Free induction decay of a saturated Doppler line: inferring T₂, T₁ and the dipole moment

1. The problem and the data

A laser holds a gas in a steady state at the centre of a Doppler-broadened line. At time t = 0 its frequency jumps out of the line. The molecules go on radiating at the old frequency, and their field beats with the shifted laser on a detector. From the decay rate of this beat at several intensities, together with an absorption reading, we infer three parameters of the line and their errors: the coherence lifetime T₂, the population lifetime T₁ and the transition dipole moment μ.

The sample is a model process gas with the molecular mass of ammonia, M = 17 amu, at T = 300 K in a cell of length L = 10 cm. Its line lies at an assumed wavelength λ = 10 µm. The frequency jump is ω_b/2π = 300 MHz. All readings were made up for this exercise and rounded as data are, so the results describe the model gas.

The table gives the rate γ_j at which the beat amplitude decays, and its standard error σ_j, for five intensities I_j. The rates refer to times later than t₀ = 30 ns.

j | I_j (mW/cm²) | γ_j (µs⁻¹) | σ_j (µs⁻¹)
1 | 1.0 | 1.36 | 0.03
2 | 3.0 | 1.45 | 0.03
3 | 10.0 | 1.88 | 0.04
4 | 30.0 | 2.53 | 0.05
5 | 100.0 | 4.08 | 0.08

There are four further pieces of information.

• A weak probe at line centre loses a fraction 0.0197 ± 0.0004 of its intensity in the cell.
• The equilibrium population difference of the two levels per unit volume is N = 5.0 × 10¹¹ cm⁻³, with a standard error of 2 × 10¹⁰ cm⁻³.
• The five intensities share one calibration factor, whose relative standard error is 0.03.
• The beat amplitude, divided by the laser intensity and extrapolated to t = 0, is smaller in run 1 than in run 5 by the factor 0.150 ± 0.006. We keep this reading out of the fit and use it as a test.

All errors are taken as independent and Gaussian and are carried through to first order. M, T, L and λ are treated as free of error.

2. Premises and conventions

We use SI units, and frequencies are angular unless divided by 2π. The results hold under four premises.

(a) Each molecule is a two-level system with lower level 1, upper level 2, transition frequency ω₀ and a real dipole matrix element μ along the laser polarisation. Its velocity component v along the beam is constant, and T₁ and T₂ do not depend on v.

(b) For t < 0 the laser is a uniform plane wave Re[E₀ exp(−iωt + ikz)], with E₀ real, k = 2π/λ, ω = ω₀ and intensity I = ε₀cE₀²/2. It has been on long enough to establish a steady state. The dipole coupling is treated in the rotating-wave approximation, with Rabi frequency Ω = μE₀/ħ.

(c) The cell is optically thin. Every molecule sees the incident field, and the radiated field has a slowly varying envelope that is kept to first order in N. Times along the cell are retarded times.

(d) At t = 0 the laser goes instantly to ω + ω_b without a step in amplitude or phase. From then on the model drops its action on the molecules, setting Ω = 0, and keeps it as the reference wave at the detector.

A molecule sees the detuning Δ = ω − ω₀ − kv = −kv. The Maxwell distribution of v gives the normalised distribution of detunings

g(Δ) = g₀ exp(−Δ²/D²), with g₀ = 1/(√π D), D = ku, u = √(2k_B T/M).

Here u = 542 m/s and D = 340 µs⁻¹. The jump takes the laser 5.5 widths D away from line centre.

We scale the density matrix so that the population difference n = ρ₁₁ − ρ₂₂ equals 1 in equilibrium, and write the coherence as ρ₂₁ = ρ exp(−iωt + ikz). In the rotating frame the Hamiltonian is

H/ħ = −Δ|2⟩⟨2| − (Ω/2)(|1⟩⟨2| + |2⟩⟨1|).

The von Neumann equation, with relaxation added and the abbreviation a = 1/T₂, gives the Bloch equations

dρ/dt = (iΔ − a)ρ + iΩn/2,
dn/dt = iΩ(ρ − ρ*) − (n − 1)/T₁.   (1)

The polarisation of the gas has the envelope P = 2Nμ⟨ρ⟩, where the brackets denote the average over g(Δ). The wave equation for a slowly varying field envelope E reads ∂E/∂z = ikP/(2ε₀). By premise (c), the gas therefore adds to the laser field at the exit of the cell the envelope

E_s = ikLNμ⟨ρ⟩/ε₀.   (2)

3. The prepared state

Setting dρ/dt = 0 in (1) gives ρ = (iΩn/2)/(a − iΔ), whose imaginary part is Ωna/[2(a² + Δ²)]. Inserting this in dn/dt = 0 and solving for n gives

n = (Δ² + a²)/(Δ² + Γ²),
ρ(0) = (iΩ/2)(a + iΔ)/(Δ² + Γ²),   (3)

where

Γ = a√(1 + s), s = Ω²T₁T₂.

The depletion 1 − n = (Γ² − a²)/(Δ² + Γ²) is a Lorentzian hole in the velocity distribution. Its half-width Γ grows with the saturation parameter s. We shall also use the ratio

x = a/Γ = 1/√(1 + s),

which runs from 1 for a weak laser towards 0 for a strong one.

4. The emitted field

After the jump each velocity class evolves freely, ρ(t) = ρ(0) exp[(iΔ − a)t]. Equations (2) and (3) then give

E_s(t) = −(AE₀/2) exp(−at) J(t)/(πg₀),   (4)

J(t) = ∫ g(Δ) (a + iΔ) exp(iΔt)/(Δ² + Γ²) dΔ,

with the integral over all real Δ and the dimensionless constant

A = πg₀kLNμ²/(ε₀ħ) = √π NLμ²/(ε₀ħu).   (5)

The imaginary part of the integrand is odd in Δ, so J and E_s are real.

The meaning of A follows from a weak laser at t = 0. Then Γ = a, and J is the integral of a Gaussian times a Lorentzian, J = πg₀V with V = exp(a²/D²) erfc(a/D). The transmitted amplitude is E₀(1 − AV/2), and to first order the lost fraction of the intensity is AV. For a broad line, a ≪ D, the factor V tends to 1. We identify A with the weak-probe reading and evaluate V in section 8.

For t > 0 we move the path of integration upwards in the complex plane, to the line Δ = ξ + iy with ξ real and y = D²t/2. The Gaussian makes the contributions at ξ → ±∞ vanish. Once y > Γ, the path has crossed the pole at Δ = iΓ, and the residue theorem gives

J(t) = −πg₀ exp(Γ²/D²) (1 − x) exp(−Γt) + R(t),   (6)

where R is the integral along the shifted line.

On that line g(Δ) exp(iΔt) = g(ξ) exp(−D²t²/4). To bound the remaining factor, write Δ² + Γ² = (Δ + iΓ)(Δ − iΓ) and use |a + iΔ| ≤ |Δ + iΓ| and |Δ − iΓ| ≥ y − Γ. Since g(ξ) integrates to 1,

|R(t)| ≤ exp(−D²t²/4)/(y − Γ).   (7)

The remainder thus dies out on the Doppler time scale 1/D, while the pole term lasts for a time 1/Γ. For a broad line, Γ ≪ D, and times at which R has died out, (4) and (6) leave

E_s(t) = (AE₀/2) exp(Γ²/D²) (1 − x) exp(−γt),

γ = a + Γ = (1/T₂)[1 + √(1 + Ω²T₁T₂)].   (8)

The rate has two parts. Each velocity class loses its coherence at the rate a, and the classes within the hole get out of step with one another at the rate Γ. The Doppler width enters the amplitude but not the rate.

At low power, s ≪ 1, expansion of (8) gives γ ≈ (2/T₂)(1 + s/4), which tends to 2/T₂. In the same limit 1 − x ≈ s/2, so the amplitude of this slow decay is of third order in E₀. At high power, s ≫ 1, the leading term is γ ≈ Ω√(T₁/T₂).

The detector signal is proportional to

|E₀ exp(−iω_b t) + E_s|² = E₀² + 2E₀E_s cos(ω_b t) + E_s².

The middle term is the beat. Divided by E₀², it equals

B exp(−γt) cos(ω_b t), with B = A exp(Γ²/D²) (1 − x).   (9)

The beat is linear in the emitted field, so the tabulated rates are the γ of (8).

5. What the rates determine

Because Ω² = 2(μ/ħ)²I/(ε₀c), the rate as a function of intensity is

f(I) = a + √(a² + bI), with b = 2(μ/ħ)²T₁/(ε₀cT₂).   (10)

The saturation parameter is s = I/I_s, with the saturation intensity I_s = a²/b. Three unknowns enter (10) through the two combinations a and b. Doubling μ and dividing T₁ by four changes no rate, so decay rates cannot separate μ from T₁. Rates at two or more different intensities fix a and b, and hence T₂ and the product μ²T₁.

Squaring γ − a = √(a² + bI) gives γ² − 2aγ = bI, which is linear in a and b. Two runs therefore give a solution in closed form. For runs 1 and 5,

a = (γ₁²I₅ − γ₅²I₁)/[2(γ₁I₅ − γ₅I₁)],
b = γ₁γ₅(γ₅ − γ₁)/(γ₁I₅ − γ₅I₁).   (11)

Both are positive if 1 < γ₅/γ₁ < √(I₅/I₁). The data meet this condition, with γ₅/γ₁ = 3 and √(I₅/I₁) = 10. Equation (11) yields a = 0.638 µs⁻¹ and b = 0.114 µs⁻² per mW/cm², which we take as starting values for a fit to all five runs.

6. The fit and its errors

For independent Gaussian errors the most likely parameters minimise

χ² = Σ (γ_j − f_j)²/σ_j², with f_j = f(I_j).

The derivatives of (10) are ∂f/∂a = f/Γ and ∂f/∂b = I/(2Γ). With bI = Γ² − a² = f(Γ − a), small changes of the parameters change a rate by

δf/f = x δa/a + (1 − x) δb/(2b).   (12)

This is a straight line in x. Its height at x = 1 is δa/a, and its height at x = 0 is δb/(2b). Weakly saturated runs thus mainly measure a, and strongly saturated runs mainly measure b.

Define the relative residuals r_j = (γ_j − f_j)/f_j and the weights w_j = (f_j/σ_j)² at the current parameters. By (12), minimising the linearised χ² is the same as fitting a weighted straight line to the points (x_j, r_j). Write that line as r̄ + q(x − x̄), with

W = Σ w_j, x̄ = Σ w_j x_j/W, S = Σ w_j (x_j − x̄)².

Since Σ w_j (x_j − x̄) = 0, the two normal equations decouple and give

r̄ = Σ w_j r_j/W, q = Σ w_j (x_j − x̄) r_j/S.

Reading off the line at x = 1 and at x = 0 gives the corrections

δa/a = r̄ + q(1 − x̄), δb/b = 2(r̄ − qx̄).   (13)

We apply (13) twice, starting from (11) and recomputing f_j, x_j and w_j each time. In a third step the larger of the two relative corrections would be 4 × 10⁻⁸, so we stop. The fit is then as follows.

j | f_j (µs⁻¹) | (γ_j − f_j)/σ_j | s_j | x_j
1 | 1.337 | 0.78 | 0.287 | 0.882
2 | 1.480 | -1.01 | 0.860 | 0.733
3 | 1.858 | 0.56 | 2.87 | 0.509
4 | 2.567 | -0.73 | 8.60 | 0.323
5 | 4.037 | 0.53 | 28.7 | 0.184

The minimum is χ² = 2.8. Five readings and two parameters leave three degrees of freedom, for which χ² has mean 3 and standard deviation √6, so the scatter is consistent with the stated errors.

Equation (13) also tells how errors in the data move the result. An error in γ_j enters r_j with variance σ_j²/f_j² = 1/w_j. The quantities r̄ and q are linear in the independent r_j, which gives

Var(r̄) = Σ w_j/W² = 1/W,
Var(q) = Σ w_j (x_j − x̄)²/S² = 1/S,
Cov(r̄, q) = Σ w_j (x_j − x̄)/(WS) = 0.

For any product of powers Y = aᵐbᵖ, equation (13) gives δY/Y = (m + 2p)r̄ + [m − (m + 2p)x̄]q. Its relative variance is therefore

Var(δY/Y) = (m + 2p)²/W + [m − (m + 2p)x̄]²/S.   (14)

The fit has W = 1.18 × 10⁴, x̄ = 0.506 and S = 759, and (14) gives these errors.

Quantity | relative variance | relative standard error
a, and T₂ = 1/a | 1/W + (1 − x̄)²/S | 2.0 %
b | 4/W + 4x̄²/S | 4.1 %
b/a | 1/W + (1 + x̄)²/S | 5.5 %
I_s = a²/b | 4/S | 7.3 %

On the stated intensity scale the results are

a = 0.626 ± 0.013 µs⁻¹,
b = 0.1124 ± 0.0046 µs⁻² per mW/cm²,
I_s = 3.49 ± 0.25 mW/cm²,
T₂ = 1.60 ± 0.03 µs.

Every variance in the table contains 1/S, and S measures the spread of the runs in x. Runs that are all weak, or all strong, crowd together in x and determine I_s poorly. By (9), however, the beat amplitude for a broad line is proportional to I(1 − x), so the runs most sensitive to T₂ are also those with the weakest beat.

The errors of a and b are correlated. From (13), the covariance of δa/a and δb/b is 2[1/W − x̄(1 − x̄)/S], which corresponds to a correlation coefficient of -0.59. It is negative, so an overestimate of a tends to come with an underestimate of b, and the two add in b/a. Treating them as independent would give 4.6 % for the error of b/a in place of 5.5 %.

The calibration error acts differently, because it is common to all runs. Suppose the true intensities are (1 + η) times the stated ones. Equation (10) contains b and I as a product, so the fitted b is (1 + η) times the true b, while a and χ² are unchanged. The calibration therefore has no effect on T₂, and the quality of the fit cannot reveal an error in it.

7. Separating μ from T₁

The absorption reading supplies the missing relation, since A contains μ but not T₁. Solving (5) for μ and inserting the result in the definition of b gives

μ = √[ε₀ħuA/(√π NL)],
T₁ = √π ħcNLb/(2Aua).   (15)

Logarithmic differentiation, with the calibration error included, gives

δμ/μ = (δA/A − δN/N)/2,
δT₁/T₁ = δ(b/a)/(b/a) + δN/N − δA/A + η,

where δ(b/a) is the error due to the rates. The terms on each right-hand side come from independent readings, so their variances add. For T₁ the budget is:

Source | relative standard error
decay rates, through b/a | 5.5 %
population difference N | 4.0 %
intensity calibration | 3.0 %
absorption A | 2.0 %
sum in quadrature | 7.7 %

The two remaining parameters of the model line are

μ = 0.1005 ± 0.0023 debye,
T₁ = 2.36 ± 0.18 µs.

The decay rates make the largest single contribution to the error of T₁. If they were free of error, the other three sources would still leave 5.4 %.

8. Checks with the inferred parameters

The broad line. The hole is widest in run 5, where Γ = 3.41 µs⁻¹ and Ω = 2.76 µs⁻¹. There Γ/D = 0.010 and Ω/ω_b = 0.0015, and the factor exp(Γ²/D²) exceeds 1 by 1.0 × 10⁻⁴. The factor V that we replaced by 1 in the absorption is 0.9979. That replacement shifts A by 0.21 %, less than a fifth of its standard error.

The start of the readings. Dividing the bound (7) by the magnitude of the pole term in (6) gives

exp[−(y − Γ)²/D²]/[πg₀(y − Γ)(1 − x)],

which decreases with time once y > Γ. At t₀ all five runs have y > Γ, and the largest of the five ratios is 5 × 10⁻¹². The remainder R is therefore negligible throughout the interval to which the rates refer.

The reading kept out of the fit. With exp(Γ²/D²) set to 1, equation (9) predicts

B₁/B₅ = (1 − x₁)/(1 − x₅).

This ratio is independent of A and N. It is also independent of the calibration, which rescales I and I_s alike. From x = (1 + I/I_s)^(−1/2) we get δ ln(1 − x) = −[x(1 + x)/2] δI_s/I_s, and δI_s/I_s has the standard error 2/√S. The relative standard error of the prediction is thus [x₁(1 + x₁) − x₅(1 + x₅)]/√S. The predicted ratio is 0.145 ± 0.008, and the reading is 0.150 ± 0.006. They differ by 0.5 times their combined standard error, so the amplitudes agree with the saturation intensity found from the rates.

9. The bias of the limiting formulas

Suppose the low-power limit γ = 2/T₂ were applied to a single run. Since f = a(1 + x)/x, even a rate free of error would return

2/f = T₂ · 2x/(1 + x).

For run 1 this is 6.3 % below T₂, more than twice the standard error of the fit, although s is below 1 in that run.

The high-power limit γ = Ω√(T₁/T₂) is the same as γ² = bI. Applied to a single run it would return

f²/I = b(1 + x)/(1 − x).

For run 5 this is 45 % above b, and the factor would pass into T₁ through (15). For large s the relative bias is close to 2/√s, because the term 1/T₂ in (8) stays as a constant offset while Γ grows. Setting (1 + x)/(1 − x) = 1 + β gives x = β/(2 + β) for a tolerated bias β. To bring the bias down to the present standard error of b, β = 4.1 %, would take s = 1/x² − 1 = 2500, against s = 29 in the strongest run.

The intensity I runs along a logarithmic axis in the plot, which compares the five readings with the full rate (10) and its two limits for the fitted values a = 0.626 µs⁻¹ and b = 0.1124 µs⁻² per mW/cm². The rate rises from 2/T₂ = 1.25 µs⁻¹ well before I reaches I_s = 3.49 mW/cm², and at high intensity it stays above √(bI) by an offset that tends to 1/T₂. The readings follow the full curve through the crossover and all lie above both limits.

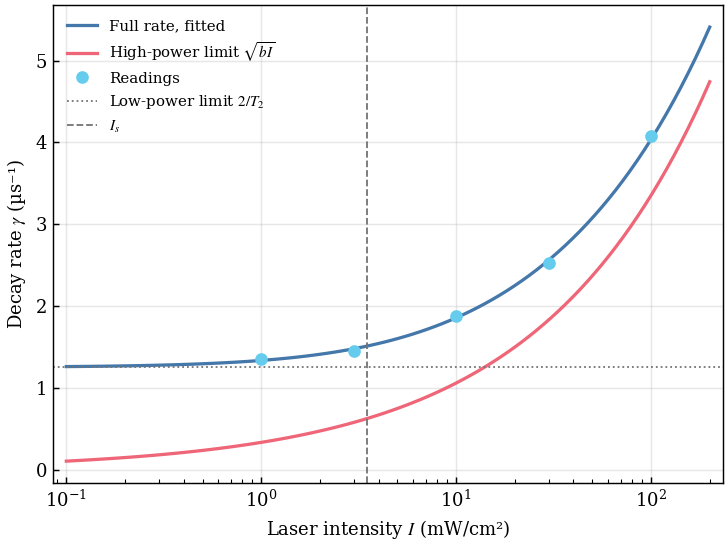

